# Parametric fluorescence with phase mismatch and quasi-phase matching

## Premises

**Student:** A pump photon is supposed to split into a signal photon and an idler photon. If their wave numbers do not add up to that of the pump, why should a film emit anything?

**Lecturer:** Because the amplitudes from different depths are summed over a finite thickness, and that sum need not vanish. We will calculate the mean number of photons per mode for any mismatch, in SI units, from five premises.

1. The medium is lossless and nonmagnetic, with real refractive indices $n_p$, $n_s$, $n_i$ for pump, signal and idler. The nonlinearity is confined to $0<z<L$. The surroundings have the same indices, so the faces do not reflect. All waves are plane waves along $z$ with one transverse linear polarization.
2. The nonlinear polarization is $P=2\varepsilon_0 dE^2$, with $d$ real and the same at the three frequencies. Until we introduce poling, $d$ is a positive constant. We keep the terms of $P$ that couple the three waves together.
3. The pump is classical, monochromatic and undepleted, and travels toward $+z$. The frequencies obey $\omega_p=\omega_s+\omega_i$, with $\omega_s\ne\omega_i$.
4. Coupling to backward signal and idler waves is left out. We will restore it later at lowest order in the pump.
5. Signal and idler amplitudes are Bose operators that obey the same linear equations as the classical amplitudes. Their incoming modes are in the vacuum state.

The field convention is

$$E(z,t)=\sum_{j=p,s,i}E_j(z)\,e^{-i\omega_jt}+\text{c.c.},\qquad k_j=\frac{n_j\omega_j}{c},$$

and likewise for $P$. The pump is $E_p=A_pe^{ik_pz}$, with $A_p$ made real and positive by the choice of time origin.

**Student:** Then the peak pump field is $2A_p$. Where do the factors of two end up?

**Lecturer:** In two places. The pump intensity is the time average of the Poynting flux, $n_p\varepsilon_0c$ times the mean square pump field:

$$I_p=2n_p\varepsilon_0cA_p^2. \tag{1}$$

Also, the product $E_pE_i^*$, which oscillates at $\omega_p-\omega_i=\omega_s$, occurs twice in $E^2$. The same holds with signal and idler exchanged, so

$$P_s=4\varepsilon_0d\,E_pE_i^*,\qquad P_i=4\varepsilon_0d\,E_pE_s^*. \tag{2}$$

## The coupled equations

**Lecturer:** Maxwell's equations give, for the signal,

$$E_s''+k_s^2E_s=-\mu_0\omega_s^2P_s,$$

where a prime means $d/dz$.

**Student:** I object to dropping a second derivative on the ground that an envelope varies slowly over many wavelengths. A sub-micron film need not contain many wavelengths.

**Lecturer:** Then we keep it and use variation of parameters. Write the field as a forward and a backward wave,

$$E_s=A_s(z)e^{ik_sz}+B_s(z)e^{-ik_sz}.$$

Two functions have replaced one, so we may impose one condition, $A_s'e^{ik_sz}+B_s'e^{-ik_sz}=0$. With it, $E_s'=ik_s(A_se^{ik_sz}-B_se^{-ik_sz})$. Differentiating again and using the condition once more gives

$$E_s''+k_s^2E_s=2ik_sA_s'e^{ik_sz}.$$

The wave equation therefore becomes the pair

$$A_s'=\frac{i\mu_0\omega_s^2}{2k_s}P_se^{-ik_sz},\qquad B_s'=-\frac{i\mu_0\omega_s^2}{2k_s}P_se^{ik_sz}.$$

Split the idler in the same way, insert (2), and use $\mu_0\varepsilon_0=1/c^2$:

$$A_s'=\frac{2i\omega_sdA_p}{n_sc}\left(A_i^*e^{i\Delta kz}+B_i^*e^{i\Delta k_bz}\right), \tag{3}$$

with the mismatches

$$\Delta k=k_p-k_s-k_i,\qquad \Delta k_b=k_p-k_s+k_i.$$

No condition on the thickness has entered. Premise 4 now removes the term in $B_i^*$. The idler equation follows by exchanging $s$ and $i$.

**Student:** The two equations have different coefficients, one with $\omega_s/n_s$ and one with $\omega_i/n_i$. How can there be a single gain constant?

**Lecturer:** By counting photons instead of field. Take a cross-section $S$ and a time window $T$, with fields periodic in $T$, so that the modes are spaced by $1/T$ in ordinary frequency. By the argument that gave (1), a forward wave carries the energy $2n_j\varepsilon_0c|A_j|^2ST$ through the window. Dividing by $\hbar\omega_j$ gives the photon number $|a_j|^2$, where

$$a_j=\sqrt{\frac{2n_j\varepsilon_0cST}{\hbar\omega_j}}\;A_j .$$

This rescaling multiplies the signal coefficient by $\sqrt{n_s\omega_i/(n_i\omega_s)}$ and the idler coefficient by the reciprocal. Both become $ig$, with

$$g=\frac{2dA_p}{c}\sqrt{\frac{\omega_s\omega_i}{n_sn_i}}.$$

Eliminating $A_p$ with (1),

$$\boxed{g^2=\frac{2\omega_s\omega_id^2I_p}{\varepsilon_0c^3n_sn_in_p}} \tag{4}$$

The auxiliary quantities $S$ and $T$ have cancelled. By premise 5 we replace complex conjugates by adjoints and obtain

$$a_s'=ig\,e^{i\Delta kz}a_i^\dagger,\qquad (a_i^\dagger)'=-ig\,e^{-i\Delta kz}a_s. \tag{5}$$

At the entrance, $[a_s,a_s^\dagger]=[a_i,a_i^\dagger]=1$, and signal operators commute with idler operators.

## Solution at any gain

**Student:** The coefficients in (5) depend on $z$, so you cannot simply exponentiate.

**Lecturer:** We remove that dependence first. Put $\delta=\Delta k/2$ and define $b_j=a_je^{-i\delta z}$ for signal and idler. Differentiating and using (5),

$$\frac{d}{dz}\begin{pmatrix}b_s\\ b_i^\dagger\end{pmatrix}=M\begin{pmatrix}b_s\\ b_i^\dagger\end{pmatrix},\qquad M=\begin{pmatrix}-i\delta& ig\\ -ig& i\delta\end{pmatrix}.$$

The matrix is constant. In its square the off-diagonal entries cancel, and both diagonal entries equal $g^2-\delta^2$. Hence $M^2=s^2\mathbb 1$, with

$$s^2=g^2-\left(\frac{\Delta k}{2}\right)^2. \tag{6}$$

The even powers in the exponential series then sum to a hyperbolic cosine and the odd powers to a hyperbolic sine:

$$e^{ML}=\cosh(sL)\,\mathbb 1+\frac{\sinh(sL)}{s}\,M. \tag{7}$$

Both coefficients are power series in $s^2$ with real coefficients. They are real whether $s$ is real or imaginary, and they do not depend on which root of (6) we choose. Returning to the original operators,

$$a_s(L)=e^{i\delta L}\left[u\,a_s(0)+v\,a_i^\dagger(0)\right],\qquad a_i(L)=e^{i\delta L}\left[u\,a_i(0)+v\,a_s^\dagger(0)\right], \tag{8}$$

where

$$u=\cosh(sL)-\frac{i\delta}{s}\sinh(sL),\qquad v=\frac{ig}{s}\sinh(sL).$$

**Student:** You have mixed annihilation and creation operators. Are the outputs still Bose operators?

**Lecturer:** Their commutator is

$$[a_s(L),a_s^\dagger(L)]=|u|^2-|v|^2=\cosh^2(sL)+\frac{\delta^2-g^2}{s^2}\sinh^2(sL)=1,$$

by (6), and the same holds for the idler. The commutator $[a_s(L),a_i(L)]$ is proportional to $uv-vu=0$. Finally, $a_s(L)$ and $a_i^\dagger(L)$ commute because both are built from $a_s(0)$ and $a_i^\dagger(0)$, which commute.

**Student:** But classically, zero input in (5) gives zero output. What starts the emission?

**Lecturer:** The commutator of the incoming idler. Apply (8) to the vacuum: $a_s(0)$ annihilates it, while $a_i^\dagger(0)$ turns it into a one-photon state of unit norm. The mean signal photon number $N=\langle a_s^\dagger(L)a_s(L)\rangle$ is the squared norm of the resulting vector, so

$$N=|v|^2\langle0|a_i(0)a_i^\dagger(0)|0\rangle=|v|^2 .$$

Under premises 1 to 5, the number of photons per mode is therefore

$$\boxed{N=\left(\frac gs\right)^2\sinh^2(sL)} \tag{9}$$

The idler has the same mean, by the symmetry of (8).

**Student:** Equal means do not prove that the photons come in pairs.

**Lecturer:** The equations of motion do. From (5),

$$(a_s^\dagger a_s)'=ig\left(e^{i\Delta kz}a_s^\dagger a_i^\dagger-e^{-i\Delta kz}a_sa_i\right)=(a_i^\dagger a_i)'.$$

The difference of the two number operators is thus independent of $z$. The vacuum is an eigenstate of that difference with eigenvalue zero, so the two output counts are equal in each measurement.

To turn $N$ into a rate, note that a frequency interval $d\nu$, with $\nu=\omega_s/2\pi$, contains $T\,d\nu$ modes. Dividing their photon number by $T$ gives the pair rate $R$ in our single transverse mode:

$$\frac{dR}{d\nu}=N. \tag{10}$$

## Mismatch and low gain

**Student:** For a large mismatch $s^2$ is negative. Does (9) then give a negative photon number?

**Lecturer:** No, because $\sinh^2(sL)$ changes sign together with $s^2$. There are three cases. For $|\Delta k|<2g$, $s$ is real and $N$ grows as $e^{2sL}$ at large $sL$. For $|\Delta k|=2g$, the limit $s\to0$ gives $N=(gL)^2$. For $|\Delta k|>2g$, put $s=iq$ with $q=\sqrt{\delta^2-g^2}$. Then

$$N=\frac{g^2}{q^2}\sin^2(qL), \tag{11}$$

which oscillates with thickness and cannot exceed $g^2/q^2$.

At low gain we neglect $g^2$ inside $s$. With the convention $\operatorname{sinc}x=(\sin x)/x$,

$$\boxed{N\simeq(gL)^2\operatorname{sinc}^2\!\left(\frac{\Delta kL}{2}\right)} \tag{12}$$

**Student:** That step seems to need $g\ll|\Delta k|$, which is false at phase matching. Is the condition $g\ll|\Delta k|$ or $gL\ll1$?

**Lecturer:** The condition $gL\ll1$ is sufficient, and we can bound the error. Define

$$f(w)=\frac{\sinh\sqrt w}{\sqrt w}=\int_0^1\cosh\left(t\sqrt w\right)dt,$$

so that (9) reads $N=(gL)^2f(s^2L^2)^2$. Differentiating under the integral,

$$\frac{df}{dw}=\frac12\int_0^1t^2f(t^2w)\,dt .$$

For negative $w$, $f$ is a sinc function and $|f|\le1$. For positive $w$, it increases from 1. For all $w\le(gL)^2$ we therefore have $|f|\le\sinh(gL)/(gL)$, and $|df/dw|$ is at most one sixth of that. The arguments $s^2L^2$ and $-\delta^2L^2$ both lie in this range and differ by $(gL)^2$. The mean value theorem gives

$$\left|\frac{\sinh(sL)}{sL}-\operatorname{sinc}(\delta L)\right|\le\frac{gL\sinh(gL)}{6}. \tag{13}$$

The right side does not contain $\Delta k$. For $gL\ll1$, the absolute error of (12) is thus at most of order $(gL)^4$, whatever the mismatch.

**Student:** Then what decides whether the mismatch matters?

**Lecturer:** The thickness compared with the coherence length, which we define as

$$L_c=\frac{\pi}{|\Delta k|}.$$

For nonzero mismatch, (12) equals $(2g/\Delta k)^2\sin^2(\Delta kL/2)$. It reaches its first maximum at $L=L_c$ and returns to zero at $L=2L_c$. Since $\operatorname{sinc}x$ decreases between $0$ and $\pi/2$, a film with $L\le L_c$ emits at least the fraction $4/\pi^2$ of the phase-matched value $(gL)^2$.

**Student:** If a thin film tolerates mismatch, it should also tolerate the larger mismatch $\Delta k_b$. That puts premise 4 in doubt.

**Lecturer:** So we restore the second term of (3). Let $r_i$ be the backward idler amplitude, normalized like $a_i$. It enters at $z=L$ in the vacuum state. To first order in $g$, we replace the operators on the right side by their incoming values and integrate:

$$a_s(L)\simeq a_s(0)+ig\,a_i^\dagger(0)\int_0^Le^{i\Delta kz}dz+ig\,r_i^\dagger(L)\int_0^Le^{i\Delta k_bz}dz. \tag{14}$$

For any real $\kappa$,

$$\int_0^Le^{i\kappa z}dz=Le^{i\kappa L/2}\operatorname{sinc}\!\left(\frac{\kappa L}{2}\right).$$

Acting on the vacuum, the two creation operators in (14) give orthogonal states, so their contributions to the signal number add without a cross term. The first reproduces (12). The second is

$$N_b=(gL)^2\operatorname{sinc}^2\!\left(\frac{\Delta k_bL}{2}\right). \tag{15}$$

At lowest order, then, (12) counts the pairs in which both photons travel forward, and it does so without premise 4. Equation (15) counts additional forward signal photons whose partners leave backward.

## Quasi-phase matching

**Student:** Beyond $L_c$, extra material reduces the output. Can that be undone without changing the indices?

**Lecturer:** Yes, by reversing the sign of $d$ periodically, which is called poling. Take $\Delta k>0$ and replace $d$ by $d\,\sigma(z)$, where $\sigma$ has period $\Lambda$. It equals $+1$ in the first half of each period and $-1$ in the second, a duty cycle of one half. The indices are taken to be unchanged. We never differentiated $d$ in deriving (5), so those equations hold with $g$ replaced by $g\sigma(z)$.

With $K=2\pi/\Lambda$, expand

$$\sigma(z)=\sum_{l=-\infty}^{\infty}c_le^{-ilKz}.$$

The mean value $c_0$ vanishes. For $l\neq0$,

$$c_l=\frac1\Lambda\left(\int_0^{\Lambda/2}e^{ilKz}dz-\int_{\Lambda/2}^{\Lambda}e^{ilKz}dz\right)=\frac{(-1)^l-1}{i\pi l}.$$

This is $2i/(\pi l)$ for odd $l$ and zero for even $l$. The signal equation becomes

$$a_s'=ig\sum_{l\ \mathrm{odd}}\frac{2i}{\pi l}\,e^{i(\Delta k-lK)z}\,a_i^\dagger .$$

As a sixth premise, keep the single harmonic $l=m$, positive and odd, for which $mK$ is at or near $\Delta k$. Absorb the factor $i$ of $c_m$ into $a_i^\dagger$, which changes neither commutators nor photon numbers. The equations then have the form (5), with the replacements

$$\boxed{d\to d_{\rm eff}=\frac{2d}{m\pi},\qquad \Delta k\to\Delta k-\frac{2\pi m}{\Lambda}} \tag{16}$$

Equations (9) and (12) carry over with the gain constant $g_m=2g/(m\pi)$. The remaining mismatch vanishes for

$$\Lambda=\frac{2\pi m}{\Delta k}=2mL_c,$$

and then $N=\sinh^2(g_mL)$. For negative $\Delta k$, the harmonic $l=-m$ plays the same part.

**Student:** The discarded harmonics have coefficients comparable to the one you kept. For $m=3$, the first harmonic is even larger. Why may you drop them?

**Lecturer:** Because their phases rotate. At low gain, the forward term of (14) with the full function $\sigma$ gives

$$N\simeq g^2\left|\int_0^L\sigma(z)e^{i\Delta kz}dz\right|^2. \tag{17}$$

If $\Delta k=mK$ and $L$ is a whole number of periods, each period contributes $\Lambda c_m$, by the definition of $c_m$. The other harmonics integrate to zero, and $N\simeq(g_mL)^2$. This is $4/(m\pi)^2$ times the phase-matched value.

**Student:** That is first order in $g$. It does not justify exponential growth at the rate $g_m$.

**Lecturer:** For that we propagate through one period with (7). Let $M_\pm$ be the matrix $M$ with coupling $\pm g$, let $h=\Lambda/2$, and take $g<\delta$. The transfer matrix is $U=e^{M_-h}e^{M_+h}$. Both $M_\pm$ are traceless, so $\det U=1$. Direct multiplication gives $\operatorname{tr}(M_-M_+)=-2(\delta^2+g^2)$, and hence

$$\tfrac12\operatorname{tr}U=\cos^2(qh)-\frac{\delta^2+g^2}{q^2}\sin^2(qh)=1-\frac{2\delta^2}{q^2}\sin^2(qh).$$

At quasi-phase matching, $\delta h=m\pi/2$. Put $\eta=g/\delta$, so that $qh=(m\pi/2)\sqrt{1-\eta^2}$. For fixed odd $m$ and small $\eta$, we have $\sin^2(qh)=1-O(\eta^4)$ and $\delta^2/q^2=1+\eta^2+O(\eta^4)$. Therefore

$$\tfrac12\operatorname{tr}U=-1-2\eta^2+O(\eta^4).$$

The eigenvalues have product 1, so they can be written $-e^{\pm\gamma}$, with $\cosh\gamma=1+2\eta^2+O(\eta^4)$. This gives $\gamma=2\eta+O(\eta^3)$. Since $\delta=m\pi/\Lambda$, the growth rate of the amplitude is

$$\frac\gamma\Lambda=\frac{2g}{m\pi}\left[1+O(\eta^2)\right].$$

With all harmonics included, the rate is $g_m$ up to a relative correction of order $(2g/\Delta k)^2$. No restriction on $gL$ was needed.

**Student:** Could some pattern of reversals along $z$ also improve a film thinner than $L_c$?

**Lecturer:** Not for forward pairs at low gain. Let $\phi$ be the phase of the integral in (17). For any pattern with $\sigma=\pm1$,

$$\left|\int_0^L\sigma e^{i\Delta kz}dz\right|=\int_0^L\sigma\cos(\Delta kz-\phi)\,dz\le\int_0^L|\cos(\Delta kz-\phi)|\,dz .$$

For $L\le L_c$, the interval covers at most one period of $|\cos|$. That function falls monotonically from each maximum to the neighbouring zeros, so the last integral is largest when the interval is centred on a maximum. Its value is then $L\operatorname{sinc}(\Delta kL/2)$, which the unpoled film already attains.

## Numerical illustration

**Student:** Then what does a sub-micron lithium niobate film give with no phase matching at all?

**Lecturer:** We represent the LiNbO₃ layer by an unpoled model film in index-matched surroundings, as premise 1 requires. Its assumed parameters are $d=$ 30 pm/V, $n_p=$ 2.25, $n_s=$ 2.17 and $n_i=$ 2.15, so the results belong to this model.

Take a thickness of 600 nm and a pump intensity of 1.0 × 10⁶ W/cm² inside the film. The vacuum wavelengths are $\lambda_p=$ 500 nm and $\lambda_s=$ 900 nm. The frequency condition $1/\lambda_i=1/\lambda_p-1/\lambda_s$ fixes $\lambda_i=$ 1125 nm.

| Quantity | Obtained from | Value |
|---|---|---|
| Mismatch $\Delta k$ | $2\pi(n_p/\lambda_p-n_s/\lambda_s-n_i/\lambda_i)$ | 1.12 µm⁻¹ |
| Coherence length $L_c$ | $\pi/\Delta k$ | 2.81 µm |
| Gain constant $g$ | (4) | 159 m⁻¹ |
| Gain parameter | $gL$ | 9.52 × 10⁻⁵ |
| Mismatch phase | $\Delta kL/2$ | 0.335 |
| Mismatch factor | $\operatorname{sinc}^2(\Delta kL/2)$ | 0.963 |
| Photons per mode $N$ | (9), in the form (11) | 8.73 × 10⁻⁹ |

**Student:** The mismatch exceeds $2g$ by a factor of 3520, so there is no exponential growth. How much does the film lose by that, and how much did premise 4 leave out?

**Lecturer:** The bound in (13) is 1.5 × 10⁻⁹, so (12) reproduces $N$ to the figures shown. The thickness is 0.213 of a coherence length, and the film keeps 96.3 percent of the phase-matched output. First-order poling would need a period of 5.62 µm, whose first reversal would lie beyond the exit face. Since $L<L_c$, no other pattern along $z$ raises the low-gain forward output either.

The thickness $L$ is varied in the figure at fixed $g=$ 159 m⁻¹, to compare the phase-matched output $(gL)^2$ with that of unpoled and poled films at $\Delta k=$ 1.12 µm⁻¹. At our 600 nm the mismatch hardly matters, but the unpoled output peaks at $L_c=$ 2.81 µm and vanishes at $2L_c$. With first-order poling, (17) follows the unpoled curve up to $L_c$ and then keeps rising, meeting the single-harmonic result $(g_1L)^2$, which is $4/\pi^2$ of the phase-matched value, at every multiple of $L_c$.

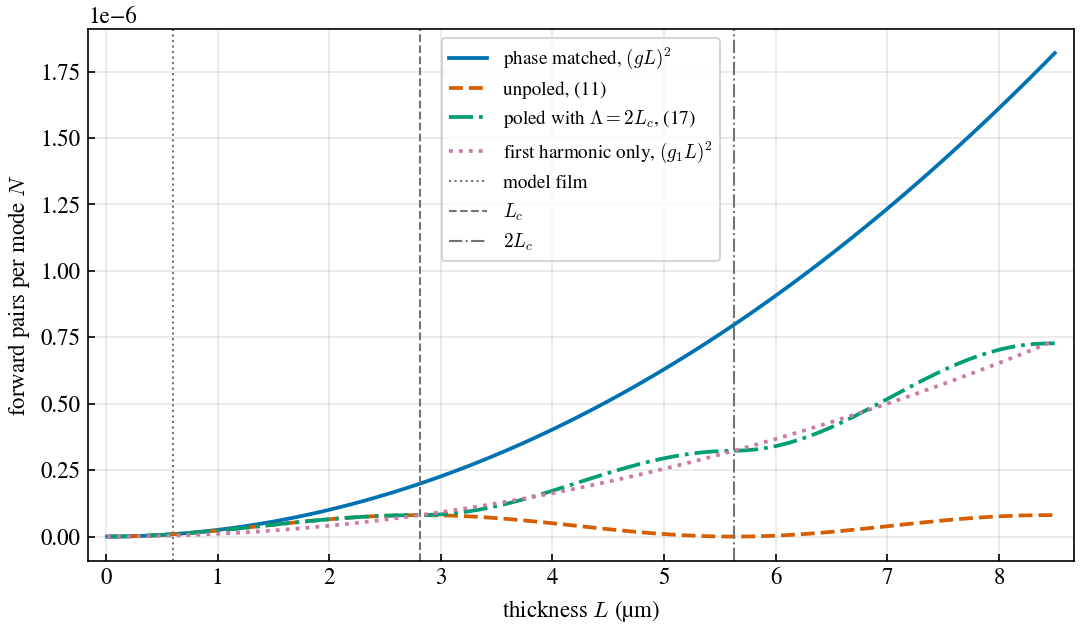

For the backward idler, $\Delta k_b=$ 25.1 µm⁻¹. Equation (15) gives $N_b=$ 1.44 × 10⁻¹⁰, which adds 1.7 percent to the forward signal.

By (10), the model film emits forward pairs into one transverse mode at a spectral rate of 8730 pairs per second per terahertz of signal bandwidth, without phase matching.